# Slowing-down path of a sputtered atom for a power-law cross-section

An atom leaves a sputtering target with kinetic energy $E_0$ and loses energy in collisions with the process gas. The quantity derived here is the path length $R$ along which its energy falls from $E_0$ to a chosen lower energy $E_c$. For a collision cross-section $\sigma(E)=C\,E^{-q}$ and a constant mean fractional energy loss $g$ per collision, the result is

$$
R=\frac{E_0^{\,q}-E_c^{\,q}}{q\,n\,g\,C},
$$

where $n$ is the number density of the gas.

## Premises and conventions

1. **Uniform cold gas.** The density $n$ is the same everywhere, and each gas atom is at rest before it is struck. The sputtered atom therefore gains no energy from the gas.
2. **Free flight and elastic collisions.** The sputtered atom is neutral and feels no force between collisions. Each collision involves one gas atom and conserves kinetic energy.
3. **Power-law cross-section.** Between $E_c$ and $E_0$ the total collision cross-section is $\sigma(E)=C\,E^{-q}$ with $C>0$ and $q>0$.
4. **Constant mean fractional loss.** A collision at energy $E$ removes the energy $gE$ on average, with $g$ independent of $E$.
5. **Continuous slowing.** The stepwise, random energy loss is replaced by a smooth function $E(s)$ that falls at the mean rate. Here $s$ is the path length measured along the trajectory from the target.

All energies are kinetic energies in the laboratory frame, with $0<E_c<E_0$.

The constant $C$ has the unit of area times energy to the power $q$. To avoid fractional powers of units, choose a reference energy $E_r$ and let $\sigma_r=\sigma(E_r)$. Then

$$
\sigma(E)=\sigma_r\left(\frac{E}{E_r}\right)^{-q},\qquad C=\sigma_r E_r^{\,q}.
$$

## Step 1: what determines the fractional loss

Let the sputtered atom have mass $m$ and velocity $v\,\hat{\mathbf u}$, and let the gas atom have mass $M$ and be at rest. The centre of mass moves with velocity $V\hat{\mathbf u}$, where

$$
V=\frac{m v}{m+M}.
$$

In the centre-of-mass frame the gas atom approaches with velocity $-V\hat{\mathbf u}$. An elastic collision keeps its speed in this frame and turns its direction by the scattering angle $\theta$. Its velocity afterwards is $-V\hat{\mathbf e}$, where $\hat{\mathbf e}$ is a unit vector at angle $\theta$ to $\hat{\mathbf u}$. Back in the laboratory frame its velocity is $V(\hat{\mathbf u}-\hat{\mathbf e})$, so the energy it has received is

$$
\Delta E=\frac{M V^2}{2}\,|\hat{\mathbf u}-\hat{\mathbf e}|^2
= M V^2(1-\cos\theta)=2MV^2\sin^2\frac{\theta}{2}.
$$

Division by $E=mv^2/2$ gives the fractional loss

$$
\frac{\Delta E}{E}=\Lambda\sin^2\frac{\theta}{2},\qquad
\Lambda=\frac{4mM}{(m+M)^2}.
$$

Averaging over the scattering angles gives

$$
g=\Lambda\,w,\qquad w=\left\langle \sin^2\frac{\theta}{2}\right\rangle .
$$

The factor $\Lambda$ depends on the two masses alone. Premise 4 is therefore met when the distribution of $\theta$ has the same shape at every energy in the range. Isotropic scattering in the centre-of-mass frame gives $w=1/2$, and a distribution weighted towards small angles gives a smaller $w$.

## Step 2: the energy loss per unit path

On a short path element $ds$ the expected number of collisions is $n\,\sigma(E)\,ds$. Each removes $gE$ on average. The mean energy loss on $ds$ is the product of the two, and by premise 5 the smooth energy obeys

$$
\frac{dE}{ds}=-\,n\,\sigma(E)\,g\,E .
$$

Inserting the power law gives

$$
\frac{dE}{ds}=-\,n\,g\,C\,E^{\,1-q}.
$$

The minus sign states that the energy falls as the path grows.

## Step 3: integration

The right-hand side is negative throughout the range, so $E$ decreases steadily with $s$ and each energy is reached at one value of $s$. The variables can be separated:

$$
ds=-\frac{E^{\,q-1}}{n\,g\,C}\,dE .
$$

The path starts at $s=0$ with $E=E_0$ and ends at $s=R$ with $E=E_c$. Exchanging the limits of the energy integral absorbs the minus sign:

$$
R=\frac{1}{n\,g\,C}\int_{E_c}^{E_0}E^{\,q-1}\,dE .
$$

Since $q\neq0$, an antiderivative of $E^{q-1}$ is $E^q/q$. Hence

$$
\boxed{R=\frac{E_0^{\,q}-E_c^{\,q}}{q\,n\,g\,C}}
$$

or, with the reference cross-section,

$$
R=\frac{1}{q\,n\,g\,\sigma_r}\left[\left(\frac{E_0}{E_r}\right)^{q}-\left(\frac{E_c}{E_r}\right)^{q}\right].
$$

The bracket is a pure number and $1/(n\sigma_r)$ is a length, so $R$ is a length.

The integral can also be stopped at an intermediate path $s$. Solving for the energy there gives

$$
E(s)=\left(E_0^{\,q}-q\,n\,g\,C\,s\right)^{1/q},\qquad 0\le s\le R .
$$

Thus $E^q$ falls linearly along the path.

## Step 4: the limit of a constant cross-section

Let $q$ tend to 0 while $\sigma_r$ and $E_r$ stay fixed. Then $C$ tends to $\sigma_r$, and the cross-section becomes constant. The boxed formula takes the form $0/0$, which a rearrangement resolves. Define

$$
L=\ln\frac{E_0}{E_c},\qquad E_m=\sqrt{E_0E_c},\qquad x=\frac{qL}{2}.
$$

Because $E_0=E_m e^{L/2}$ and $E_c=E_m e^{-L/2}$,

$$
E_0^{\,q}-E_c^{\,q}=E_m^{\,q}\left(e^{x}-e^{-x}\right)=2E_m^{\,q}\sinh x .
$$

Insert this into the boxed formula, and use $q=2x/L$ and $\sigma(E_m)=C\,E_m^{-q}$:

$$
R=\frac{L}{n\,g\,\sigma(E_m)}\;\frac{\sinh x}{x}.
$$

As $q\to0$, also $x\to0$ and $\sinh x/x\to1$, while $\sigma(E_m)\to\sigma_r$. The limit is

$$
R\;\to\;\frac{\ln(E_0/E_c)}{n\,g\,\sigma_r}\qquad (q\to0),
$$

which is the logarithmic law with $C=\sigma_r$.

The rearranged form also serves at finite $q$. It says that a constant cross-section taken at the geometric mean energy $E_m$ gives the path up to the factor $\sinh x/x$. This factor exceeds 1 for $x>0$, so the constant-cross-section estimate at $E_m$ is too short.

## Step 5: consequences for process estimates

**Pressure.** For an ideal gas at pressure $p$ and temperature $T$, $n=p/(k_BT)$. At fixed temperature and fixed collision parameters, $R$ is inversely proportional to $p$, and the product $pR$ is constant.

**Number of collisions.** The expected number of collisions on $ds$ is $n\sigma\,ds$, and Step 2 gives $n\sigma\,ds=-dE/(gE)$. Integration from $E_0$ to $E_c$ yields

$$
N=\frac{1}{g}\ln\frac{E_0}{E_c}.
$$

The exponent $q$ cancels. It changes the spacing of the collisions along the path but not their number in the continuous model.

**Choice of the lower energy.** As $E_c\to0$ the path approaches the finite value

$$
R_{\max}=\frac{E_0^{\,q}}{q\,n\,g\,C},\qquad
\frac{R}{R_{\max}}=1-\left(\frac{E_c}{E_0}\right)^{q}.
$$

For small $q$ the ratio depends on $E_c$ over many decades of energy, so $E_c$ must be stated together with $R$.

**Path and distance.** Collisions deflect the atom. By the triangle inequality, the straight distance between the start and the end of a trajectory is at most its length. $R$ is therefore an upper bound on the distance from the starting point at which the smooth energy reaches $E_c$.

## Step 6: a check on continuous slowing

The effect of premise 5 can be calculated for a simple stepwise model in which every collision removes the same fraction $g$, with $0<g<1$. After $k$ collisions the energy is

$$
E_k=E_0(1-g)^k .
$$

Between collisions the energy is constant. The probability of flying a distance $\ell$ without a collision is $e^{-n\sigma\ell}$, so the mean free flight at energy $E_k$ is

$$
\int_0^\infty e^{-n\sigma(E_k)\ell}\,d\ell=\frac{1}{n\,\sigma(E_k)}=\frac{E_k^{\,q}}{n\,C}.
$$

The mean path up to collision number $j$ is a geometric sum:

$$
P_j=\frac{E_0^{\,q}}{nC}\sum_{k=0}^{j-1}(1-g)^{qk}
=\frac{E_0^{\,q}-E_j^{\,q}}{n\,C\left[1-(1-g)^q\right]}.
$$

The numerator has the same form as in the boxed formula. Setting $E_c=E_j$ and dividing gives

$$
\rho=\frac{R}{P_j}=\frac{1-(1-g)^q}{q\,g}.
$$

This ratio tends to 1 as $g\to0$, so the continuous result is recovered for small steps. For $0<q<1$ the ratio exceeds 1. To see this, consider $h(g)=1-(1-g)^q-qg$. It vanishes at $g=0$, and its derivative $q\left[(1-g)^{q-1}-1\right]$ is positive for $0<g<1$. Hence the continuous formula gives a longer path than the equal-step model between the same two energies.

## Numerical illustration: Cu atoms in Ar process gas

A Cu atom starts at 10 eV and is followed down to 0.1 eV. The Ar pressure is 0.5 Pa at 300 K, and the atomic masses are 63.546 amu for Cu and 39.948 amu for Ar. The collision model has three assumed parameters:

- the exponent $q=$ 0.2;
- the cross-section $\sigma_r=$ 0.5 nm² at the reference energy $E_r=$ 1 eV;
- the angular average $w=$ 0.2.

The results below belong to this model.

**Gas density.** The ideal-gas law gives $n=p/(k_BT)=$ 1.21 × 10²⁰ m⁻³. The mean translational energy of a gas atom, $3k_BT/2=$ 0.0388 eV, lies below $E_c$. Premise 1 sets this motion to zero in the collisions; the temperature enters through the density.

**Fractional loss.** The masses give $\Lambda=$ 0.948, hence $g=\Lambda w=$ 0.190.

**Path.** The two powers are $(E_0/E_r)^q=$ 1.58 and $(E_c/E_r)^q=$ 0.631. Therefore

$$
R=\frac{(E_0/E_r)^q-(E_c/E_r)^q}{q\,n\,g\,\sigma_r}
$$

has the value **41.7 cm**. The corresponding product is $pR=$ 0.208 Pa m, and the expected number of collisions is $N=$ 24.3.

The same inputs give these comparison values:

| Quantity | Value |
|---|---|
| Path with constant cross-section $\sigma(E_0)$ | 63.8 cm |
| Path with constant cross-section $\sigma(E_m)$ | 40.2 cm |
| Factor $\sinh x/x$ | 1.04 |
| Limiting path $R_{\max}$ for $E_c\to0$ | 69.2 cm |
| Ratio $\rho$ of continuous to equal-step path | 1.09 |

Using the starting cross-section throughout overestimates the path, because $\sigma$ grows as the atom slows. The value at the geometric mean energy, multiplied by $\sinh x/x$, reproduces $R$.

The plot below shows $R$ and the two constant-cross-section estimates against the lower energy $E_c$, with $E_0=$ 10 eV, $q=$ 0.2, the gas conditions and the other collision parameters held fixed; $E_m=\sqrt{E_0E_c}$ changes with $E_c$. As $E_c$ is lowered, the estimate with $\sigma(E_0)$ rises further and further above $R$, while the one with $\sigma(E_m)$ stays close below it.

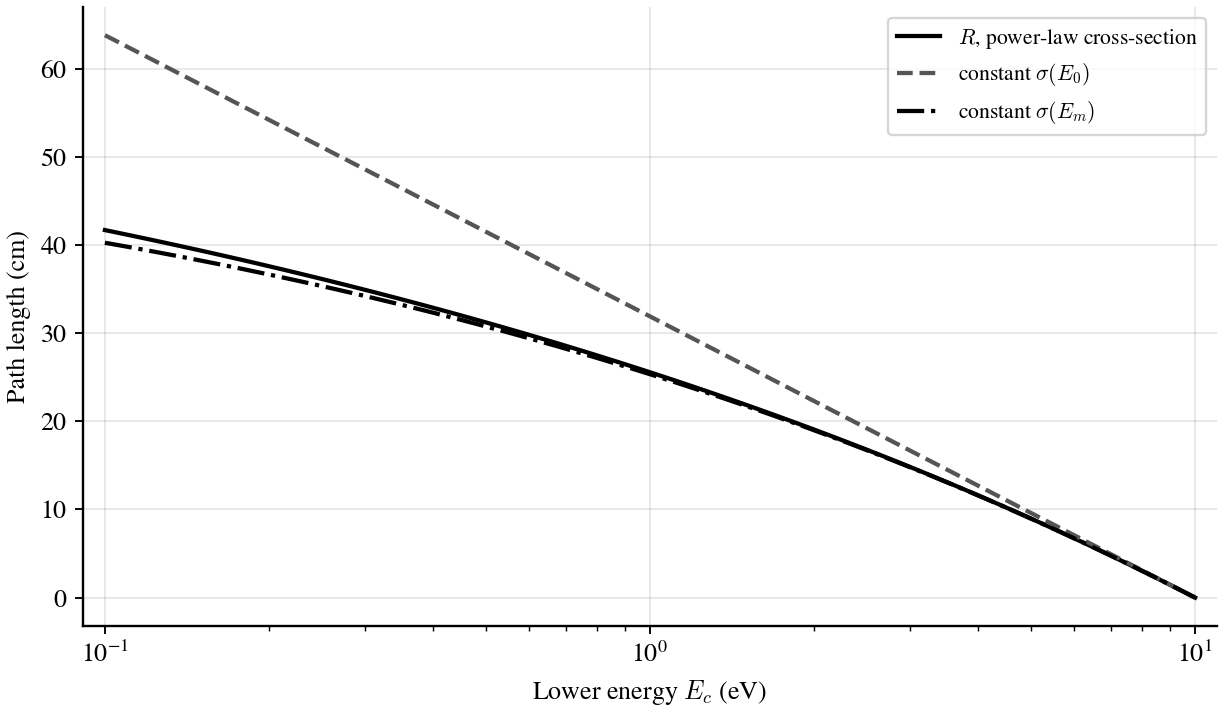

For an atom that reaches the wafer after a path of 10 cm, the formula for $E(s)$ gives an arrival energy of 4.58 eV. This is above $E_c$, so in this model the atom arrives before its slowing-down path is complete.